# Size of checksum codes that correct one asymmetric error

## 1. Premises and conventions

A word $x=(x_1,\dots,x_n)$, with $x_j\in\{0,1\}$ and $n\ge 1$, is stored in $n$ cells and later read as $y$. Its weight $w$ is its number of ones.

- **P1 (one weak polarity).** A stored 1 may be read as 0. A stored 0 is read as 0. The label 1 thus denotes the weak state of the cell.
- **P2 (single error).** At most one cell of the word is read wrongly.
- **P3 (reader).** The reader knows $n$, the position of each cell and the residue $a$ defined below, and computes without error.

Put $m=n+1$. For any integer $u$, negative ones included, $u \bmod m$ is the remainder in $\{0,\dots,m-1\}$. Define the checksum and, for each residue $a\in\{0,\dots,n\}$, the Varshamov–Tenengolts code $C_a$:

$$S(x)=\sum_{j=1}^{n} j\,x_j,\qquad C_a=\{x:\ S(x)\equiv a \pmod m\}. \tag{1}$$

Let $N_a$ be the number of words in $C_a$. No $C_a$ is empty: $C_0$ contains the zero word, and for $a\ge1$ the word with a single 1 in cell $a$ lies in $C_a$. The redundancy, in bits, is

$$\rho_a=n-\log_2 N_a. \tag{2}$$

A code *corrects one asymmetric error* if some rule recovers each of its words from every reading allowed by P1 and P2.

**Claim.** Under P1–P3 every $C_a$ corrects one asymmetric error. Some $a$ gives $N_a\ge 2^n/(n+1)$, and hence $\rho_a\le\log_2(n+1)$.

## 2. Every residue gives a correcting code

Store $x\in C_a$. From the reading $y$ form the syndrome

$$s=\big(a-S(y)\big)\bmod m. \tag{3}$$

By P1 and P2 there are two cases.

1. No error. Then $S(y)=S(x)\equiv a$, so $s=0$.
2. Cell $\ell$ has changed from 1 to 0. The sum (1) loses the term $\ell$, so $S(y)=S(x)-\ell$ and $a-S(y)\equiv\ell \pmod m$. Since $1\le\ell\le n<m$, the number $\ell$ is its own remainder, and $s=\ell$.

The $n+1$ possible outcomes, no error or an error in one of $n$ cells, have the $n+1$ distinct syndromes $0,1,\dots,n$. This is what fixes the modulus: with a smaller one, two of the shifts $0,1,\dots,n$ would leave the same remainder.

**Decoding rule.** If $s=0$, return $y$. Otherwise set cell $s$ to 1 and return the result.

In both cases the rule returns $x$, which proves the first part of the claim.

P1 cannot be dropped. For $n\ge2$ the code $C_0$ contains the zero word and the word with ones in cells 1 and $n$, whose checksum is $m$. The reading $(1,0,\dots,0)$ follows from the first by one 0-to-1 error and from the second by one 1-to-0 error. If both kinds of error are allowed, no rule can tell these two stored words apart.

## 3. Some residue gives a large code

Each word has one checksum remainder. The sets $C_0,\dots,C_n$ are therefore disjoint and together contain all $2^n$ words:

$$\sum_{a=0}^{n}N_a=2^n. \tag{4}$$

Suppose all $n+1$ terms were smaller than $2^n/(n+1)$. Their sum would be smaller than $2^n$, contradicting (4). So for at least one $a$

$$\boxed{N_a\ge\frac{2^n}{n+1}.} \tag{5}$$

The logarithm is increasing, so $\log_2N_a\ge n-\log_2(n+1)$. Insert this in (2):

$$\boxed{\rho_a\le\log_2(n+1).} \tag{6}$$

This proves the second part of the claim.

To store a whole number $K$ of data bits, assign a different codeword to each of the $2^K$ data patterns. That is possible when $2^K\le N_a$. By (5) one may take

$$K=n-\lceil\log_2(n+1)\rceil, \tag{7}$$

where $\lceil\cdot\rceil$ rounds up to an integer.

## 4. Which residue

The argument of Section 3 does not name $a$. A direct count does.

**Step 1: an indicator for the congruence.** Let $\omega=e^{2\pi\mathrm{i}/m}$. For an integer $u$,

$$\frac1m\sum_{k=0}^{m-1}\omega^{ku}=\begin{cases}1,& u\equiv0\pmod m,\\ 0,&\text{otherwise.}\end{cases} \tag{8}$$

In the first case each term is 1. In the second, $\omega^u\ne1$ and the geometric sum is $(\omega^{mu}-1)/(\omega^u-1)=0$.

**Step 2: sum over all words.** Put $u=S(x)-a$ in (8) and sum over $x$. Each word of $C_a$ contributes 1 and each other word 0. Because $\omega^{kS(x)}=\prod_j\omega^{kjx_j}$ and each $x_j$ runs over 0 and 1 independently, the sum over words factorises:

$$N_a=\frac1m\sum_{k=0}^{m-1}\omega^{-ka}\,Q_k,\qquad Q_k=\prod_{j=1}^{n}\big(1+\omega^{kj}\big). \tag{9}$$

**Step 3: evaluate the product.** Extend it to $j=0$, which adds a factor 2. The number $\omega^k$ is a primitive root of unity of order $d_k=m/\gcd(k,m)$, with $d_0=1$. As $j$ runs from 0 to $m-1$, the power $\omega^{kj}$ passes $m/d_k$ times through each $d_k$-th root of unity $\zeta$. Hence

$$2Q_k=\Big[\prod_{\zeta}(1+\zeta)\Big]^{m/d_k}.$$

For the $d$-th roots of unity, $z^d-1=\prod_\zeta(z-\zeta)$. At $z=-1$ this reads $(-1)^d-1=(-1)^d\prod_\zeta(1+\zeta)$, so $\prod_\zeta(1+\zeta)=1-(-1)^d$. Therefore

$$Q_k=\begin{cases}\tfrac12\,2^{m/d_k},& d_k\ \text{odd},\\ 0,& d_k\ \text{even}.\end{cases} \tag{10}$$

**Step 4: collect.** The term $k=0$ of (9) is $2^m/(2m)=2^n/m$. Both $N_a$ and the $Q_k$ are real, so $\omega^{-ka}$ may be replaced by its real part:

$$N_a=\frac{2^n}{m}+\frac{1}{2m}\sum_{\substack{1\le k\le n\\ d_k\ \text{odd}}}2^{m/d_k}\cos\frac{2\pi ka}{m}. \tag{11}$$

Three consequences follow.

- The cosines have positive coefficients, and all equal 1 at $a=0$. Thus $N_0\ge N_a$ for every $a$, and **the choice $a=0$ satisfies (5) and (6) for every $n$.**
- If $m$ has an odd divisor $d>1$, then $k=m/d$ has $d_k=d$ and contributes to the sum. In that case $N_0>2^n/m$ and $\rho_0<\log_2m$.
- If $m=2^r$ with integer $r$, every $d_k$ with $1\le k\le n$ is a power of 2 greater than 1. The sum is empty, and (5) and (6) are equalities for every residue:

$$N_a=2^{\,n-r},\qquad \rho_a=r. \tag{12}$$

## 5. Encoding when $n+1=2^r$

Reserve the $r$ cells at positions $1,2,4,\dots,2^{r-1}$ as check cells. The other $K=n-r$ cells take the data unchanged.

1. Compute $D=\sum j\,x_j$ over the data cells.
2. Compute the deficit $t=(a-D)\bmod m$, which lies between 0 and $2^r-1$.
3. Expand it in binary, $t=\sum_{\nu=0}^{r-1}b_\nu2^\nu$, and write $b_\nu$ into cell $2^\nu$.

The check cells add $t$ to the checksum, so $S(x)=D+t\equiv a$ and the word lies in $C_a$.

The $2^r$ settings of the check cells contribute the values $0,\dots,2^r-1$, each once. Each data pattern therefore has one and only one completion in $C_a$. This gives $N_a=2^{n-r}$ again, in agreement with (12). Section 2 treats all positions alike, so an error in a check cell is corrected too.

## 6. Failure probability

Keep P1 and P3, and replace P2 by:

- **P4 (independent losses).** Between writing and reading, each stored 1 turns into 0 independently, with probability $p$, where $0<p<1$.

With no loss or one loss, the rule of Section 2 returns the stored word. With two or more it does not, because it changes at most one cell. For a codeword of weight $w$ the number of losses is binomial, so decoding fails with probability

$$P(w)=1-(1-p)^w-w\,p\,(1-p)^{w-1}. \tag{13}$$

Subtract the values at neighbouring weights:

$$\begin{aligned}P(w+1)-P(w)&=p(1-p)^w+wp(1-p)^{w-1}-(w+1)p(1-p)^w\\&=w\,p^2(1-p)^{w-1}\ \ge 0.\end{aligned} \tag{14}$$

A codeword of greatest weight thus has the greatest failure probability.

Without a code, a single loss spoils the data. The worst pattern of $K$ data bits is then all ones, and it is misread with probability

$$P_{\mathrm{bare}}=1-(1-p)^K. \tag{15}$$

## 7. Illustration: an imprinted ferroelectric word

A model word of 63 ferroelectric cells stands for an imprinted SrBi₂Ta₂O₉ word. Imprint enters as the assumption that one polarity is stable (0) and the other weak (1), which is P1. The loss probability in P4 is assumed to be $p$ = 0.0001. The probabilities below belong to this model, not to the material. Take $a$ = 0.

**Size.** The modulus is $m$ = 64, which is $2^r$ with $r$ = 6. By (12) the code has 1.44 × 10¹⁷ words and a redundancy of 6 bits. The word holds $K$ = 57 data bits, and the check cells make up 9.5 % of it.

**Encoding.** Let all data bits be 1. The positions of all cells sum to $n(n+1)/2$ = 2016, and those of the check cells to $2^r-1$ = 63. The difference is $D$ = 1953, so the deficit is $t$ = 31. In binary this puts 1 into the check cells $2^0,\dots,2^4$ and 0 into cell $2^5$. The stored word has weight 62 and checksum 1984, which is 31 times the modulus.

**Decoding.** Let cell 45 lose its 1. The checksum of the reading is 1939, and (3) gives $s$ = 45. Setting that cell to 1 restores the word.

**Worst-case failure.** The one word heavier than the stored word is the all-ones word. Its checksum leaves the remainder 32, so it is not in $C_0$. By (14) the stored word is therefore a worst case, and (13) gives it a failure probability of 1.88 × 10⁻⁵. The same data stored without check cells are misread, by (15), with probability 0.00568. In the model, 6 check cells lower the worst-case failure probability by a factor of 302.

Compared with the bare data, the coded word fails less often over the whole plotted range of $p$, where (15) and (13) are drawn at fixed $K$ = 57 and $w$ = 62. For small $p$ the bare curve rises as $p$ and the coded one as $p^2$, because the code fails only after two losses, so the advantage grows as losses become rarer. Once $wp$ exceeds about 1, multiple losses are common and both probabilities approach 1.

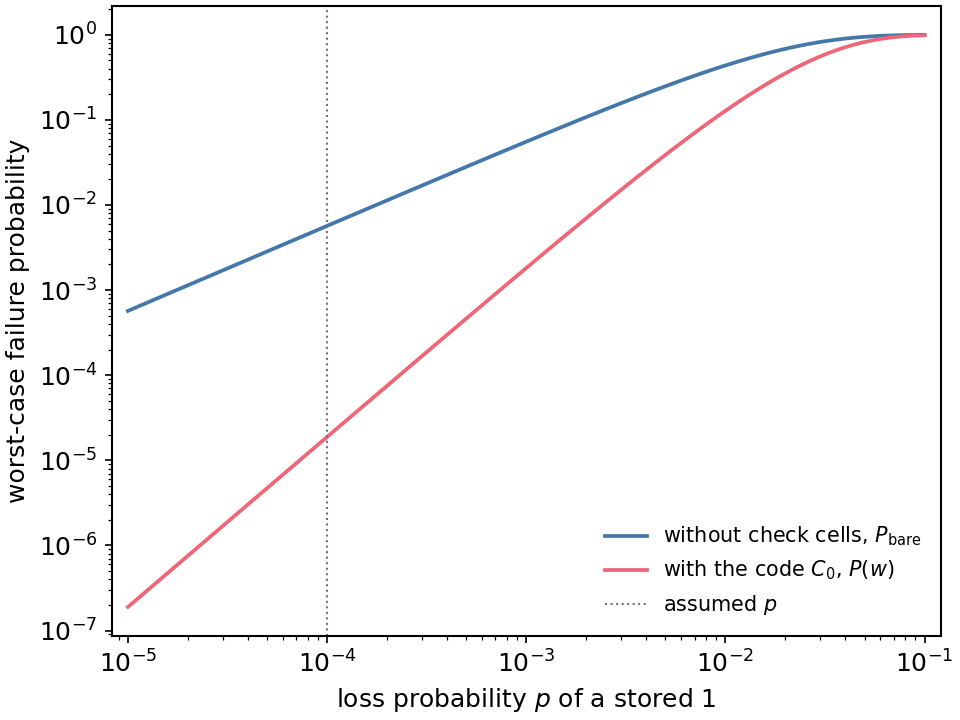

